# Redundant orbital rotations: inferring a CAS(6,6) model of N₂ from rotation data

## Statement

Take $n$ real orthonormal spatial orbitals, a real spin-free Hamiltonian $H$, and $E_{pq}=\sum_\tau a^\dagger_{p\tau}a_{q\tau}$, summed over spin. An orbital rotation acts on states as $e^K$, with

$$K=\sum_{p>q}\kappa_{pq}A_{pq},\qquad A_{pq}=E_{pq}-E_{qp},$$

and real angles in radians. A complete active space (CAS) $\mathcal V$ consists of the states of given electron number and spin in which $n_i$ inactive orbitals are doubly occupied and $n_v$ virtual orbitals are empty. The other $n_a$ orbitals are active. Let $P$ project on $\mathcal V$, let $Q=1-P$, and let $\Psi\in\mathcal V$ be real and normalised, with energy $E$.

A rotation is **redundant** at $\Psi$ if $K\Psi$ lies in $\mathcal V$. The metric

$$G_{pq,rs}=\langle A_{pq}\Psi|Q|A_{rs}\Psi\rangle$$

obeys $\kappa^TG\kappa=\|QK\Psi\|^2$, so the number $M$ of free angles is its rank.

1. Let $\nu_x$ be the natural occupations, the eigenvalues of the active density matrix $D_{xy}=\langle E_{xy}\rangle$. Each orbital pair within one class gives $G$ a zero eigenvalue. The remaining eigenvalues are 2 ($n_in_v$ times), each $\nu_x$ ($n_v$ times) and each $2-\nu_x$ ($n_i$ times). If all $0<\nu_x<2$,
$$M=n_in_a+n_in_v+n_an_v.$$
2. A closed-shell determinant with $N$ doubly occupied orbitals has $N(n-N)$ free angles, the dimension of the Grassmannian $O(n)/[O(N)\times O(n-N)]$.
3. If the energy is stationary in the configuration coefficients, its gradient along each redundant rotation vanishes. For an active–active rotation $e^{\phi K}$ the reoptimised energy is independent of $\phi$, while the curvature at frozen coefficients is
$$k=2\langle K\Psi|H-E|K\Psi\rangle .$$

## Problem

The 14 electrons of N₂ are described by a singlet CAS(6,6). As an assumed model, the active Hamiltonian is a constant plus three independent bonds, one σ and two equal π bonds. Each has two orthonormal atomic orbitals $L,R$ and

$$H_b=-t(E_{LR}+E_{RL})+U(\hat n_{L\uparrow}\hat n_{L\downarrow}+\hat n_{R\uparrow}\hat n_{R\downarrow}),\qquad t,U>0 .$$

The state $\Psi$ is the product of the lowest two-electron singlets $\psi$ of the bonds. Orbitals 1 and 2 of a bond are $(L+R)/\sqrt2$ and $(L-R)/\sqrt2$. Its singlet configurations are $|20\rangle$, $|02\rangle$ and $|S\rangle=E_{21}|20\rangle/\sqrt2$.

The following data are made for the exercise. At two geometries on the dissociation path, the lowest nonzero eigenvalue of $G$ occurs $m_1$ = 24 times, the next one twice as often, and the eigenvalue 2 occurs $m_2$ = 80 times. The table lists the two lowest nonzero eigenvalues $\nu$, labelled σ and π in that order, and the frozen curvature $k$ along $A_{21}$ of one such bond.

| Geometry, bond | $\nu$ | $k$ (eV) |
|---|---|---|
| short, σ | 0.019 | 116.7 |
| short, π | 0.106 | 74.9 |
| stretched, σ | 0.742 | 84.0 |
| stretched, π | 0.979 | 76.8 |

An unconverged run at the stretched geometry gives a gradient $\gamma$ = 0.50 eV along $A_{21}$ of one π bond. Its state in that bond is assumed to be $\cos\varepsilon\,\psi+\sin\varepsilon\,|S\rangle$ with $|\varepsilon|<\pi/4$. The standard uncertainties are independent: $u_\nu$ = 0.001, $u_k$ = 0.1 eV and $u_\gamma$ = 0.01 eV.

Find the orbital partition, the number of free parameters, $t$, $U$ and $\varepsilon$, with their uncertainties.

## Solution

The partition is $n_i$ = 4, $n_a=6$, $n_v$ = 20, so $n$ = 30. Of the 435 angles, 224 are free and 211 are redundant. With the configuration coefficients, the state has 398 free parameters.

With $s=\sqrt{\nu(2-\nu)}$ and $\lambda=\sqrt{2(1+s)}$,

$$U=\frac{sk}{2(1+s)^2},\qquad t=\frac{(1-\nu)k}{8(1+s)^2},\qquad \sin2\varepsilon=\frac{2\lambda\gamma}{k}. \tag{1}$$

The model's parameters are:

| Geometry, bond | $U$ (eV) | $u_U/U$ (%) | $t$ (eV) | $u_t/t$ (%) |
|---|---|---|---|---|
| short, σ | 7.94 | 1.8 | 10.0 | 0.95 |
| short, π | 8.00 | 0.22 | 3.99 | 0.41 |
| stretched, σ | 10.50 | 0.12 | 0.701 | 0.43 |
| stretched, π | 9.60 | 0.13 | 0.0504 | 4.8 |

The unconverged state has $\varepsilon$ = 0.0130 with uncertainty 2.6 × 10⁻⁴, and lies 1.6 meV above the converged one.

## Proof of the statement

**Count.** Let $i$ label inactive, $x,y$ active and $v$ virtual orbitals. Inactive–inactive and virtual–virtual generators annihilate $\Psi$, and active–active generators map $\mathcal V$ into itself. All three kinds are redundant.

Between classes, the term that fills a full orbital or empties an empty one vanishes, leaving $E_{xi}\Psi$, $E_{vx}\Psi$ and $E_{vi}\Psi$. These vectors have an inactive hole, a virtual electron, or both, so they are orthogonal to $\mathcal V$. Vectors that differ in inactive or virtual occupations are mutually orthogonal, which makes $G$ block diagonal. The commutator $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$ gives the blocks:

$$\langle E_{ix}E_{yi}\rangle=2\delta_{xy}-D_{xy},\qquad \langle E_{xv}E_{vy}\rangle=D_{xy},\qquad \langle E_{iv}E_{vi}\rangle=2 .$$

They occur $n_i$, $n_v$ and $n_in_v$ times, which proves item 1. Each occupation equal to 0 lowers the rank by $n_v$, and each equal to 2 lowers it by $n_i$.

**Determinant.** Setting $n_a=0$ and $n_i=N$ gives $M=N(n-N)$. The determinant is fixed by its occupied subspace. The group $O(n)$ carries any such subspace into any other, and $O(N)\times O(n-N)$ leaves it in place. The quotient has dimension $\binom n2-\binom N2-\binom{n-N}2=N(n-N)$.

**Gradient.** Since $K$ is antisymmetric, $E(\phi)=\langle\Psi|e^{-\phi K}He^{\phi K}|\Psi\rangle$ has $E'(0)=2\langle\Psi|HK|\Psi\rangle$, and $\langle\Psi|K\Psi\rangle=0$. For $K\Psi\in\mathcal V$ it follows that

$$E'(0)=2\langle(PHP-E)\Psi|K\Psi\rangle .$$

Stationary coefficients mean $PHP\Psi=E\Psi$, so the gradient vanishes.

An active–active rotation maps $\mathcal V$ onto itself and so leaves the eigenvalues of $H$ within that space unchanged. At frozen coefficients,

$$E''(0)=2\langle K\Psi|H|K\Psi\rangle+2\langle\Psi|HK^2|\Psi\rangle .$$

As $K^2\Psi\in\mathcal V$, the last term is $-2E\|K\Psi\|^2$, which completes item 3.

## Derivation of the inversion

In the basis $|20\rangle,|02\rangle,|S\rangle$,

$$H_b=\begin{pmatrix}U/2-2t&U/2&0\\U/2&U/2+2t&0\\0&0&U\end{pmatrix},\qquad A_{21}=\sqrt2\begin{pmatrix}0&0&-1\\0&0&1\\1&-1&0\end{pmatrix}.$$

Put $W=\sqrt{U^2+16t^2}$. The lowest state is $\psi=\cos\theta\,|20\rangle-\sin\theta\,|02\rangle$, with $\cos2\theta=4t/W$, $\sin2\theta=U/W$ and energy $(U-W)/2$. The product of these states is an eigenvector of the active Hamiltonian, so item 3 applies. Orbital 2 has occupation $\nu=2\sin^2\theta=1-4t/W$, between 0 and 1, and orbital 1 has $2-\nu$. Hence $s=U/W$.

**Partition.** By item 1, each bond contributes the eigenvalue $\nu$ to $G$ in two ways: $n_v$ times through orbital 2 and $n_i$ times through orbital 1. The doubled multiplicity thus identifies the π pair, and

$$n_i+n_v=m_1,\qquad n_in_v=m_2 .$$

So $n_i$ and $n_v$ are the roots of $z^2-m_1z+m_2=0$. The electron count $2n_i+6=14$ assigns the smaller root to $n_i$, and $M=6m_1+m_2$.

The number of singlets is the number of determinants with spin projection 0 minus that with projection 1, $\binom63^2-\binom64\binom62$ = 175. Normalisation removes one coefficient, and the rest add to $M$.

**Bond parameters.** The matrix gives $A_{21}\psi=\sqrt2(\cos\theta+\sin\theta)|S\rangle=\lambda|S\rangle$. The state $|S\rangle$ lies $\Delta=(U+W)/2=W(1+s)/2$ above $\psi$. Item 3 then gives

$$k=2\lambda^2\Delta=2W(1+s)^2 .$$

Solving for $W$ and using $U=sW$ and $t=(1-\nu)W/4$ yields the first two formulas of (1).

**Unconverged coefficients.** Antisymmetry gives $\langle\psi|A_{21}|S\rangle=-\lambda$. For the mixed state, therefore, $\gamma=\lambda\Delta\sin2\varepsilon$, and eliminating $\Delta$ yields the third formula. The excess energy is $\Delta\sin^2\varepsilon$. For the assumed state, the gradient along this redundant rotation thus determines the admixture $\varepsilon$ of $|S\rangle$.

## Propagation of errors

To first order in the data errors, $\delta s=(1-\nu)\,\delta\nu/s$. Logarithmic differentiation of (1) gives

$$\frac{\delta U}{U}=\frac{\delta k}{k}+c_U\,\delta\nu,\qquad c_U=\frac{(1-s)(1-\nu)}{s^2(1+s)},$$

$$\frac{\delta t}{t}=\frac{\delta k}{k}+c_t\,\delta\nu,\qquad c_t=-\frac1{1-\nu}-\frac{2(1-\nu)}{s(1+s)},$$

$$\delta\varepsilon=\frac{\tan2\varepsilon}{2}\left[\frac{\delta\gamma}{\gamma}-\frac{\delta k}{k}+\frac{(1-\nu)\,\delta\nu}{2s(1+s)}\right].$$

Independent contributions add in quadrature, for example $(u_U/U)^2=(u_k/k)^2+c_U^2u_\nu^2$. This gives the uncertainties in the solution.

At dissociation, $t/U\to0$ and $\nu\to1$. Then $U\to k/8$ and $c_U\to0$, while $c_t$ diverges as $-1/(1-\nu)$. Accordingly the stretched π bond has the largest relative uncertainty in $t$. For $\nu\to0$, $c_U$ diverges as $1/(2\nu)$, and the short σ bond has the largest relative uncertainty in $U$.

The occupation $\nu$ sets how well each parameter is determined, as the plot of $u_U/U$ and $u_t/t$ shows for fixed $k$ = 76.8 eV, $u_k$ = 0.1 eV and $u_\nu$ = 0.001; the points are the four bonds, each with its own $k$. Towards dissociation $u_U/U$ falls to the floor $u_k/k$ = 0.13 %, whereas $u_t/t$ is smallest at intermediate occupations and rises at both ends.

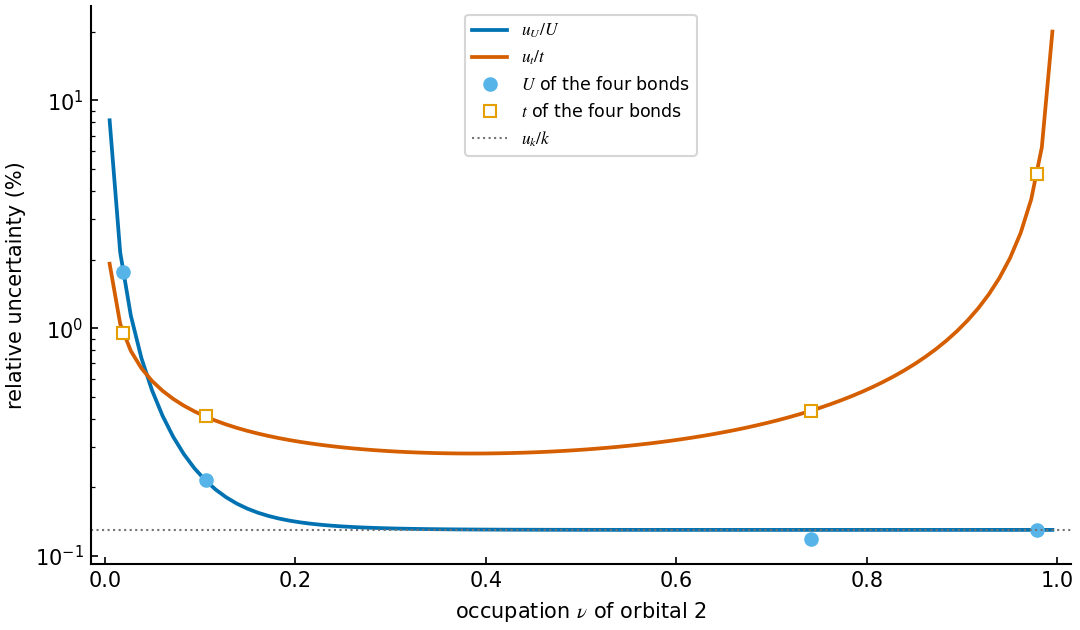

The integer counts depend on separating the eigenvalues $0,\nu_\sigma,\nu_\pi,2-\nu_\pi,2-\nu_\sigma,2$. Their smallest spacing in the data is 19 times $u_\nu$. A threshold for zero placed between $\nu_\sigma$ and $\nu_\pi$ would misclassify $m_1$ free directions as redundant and give $M$ = 200 instead of 224.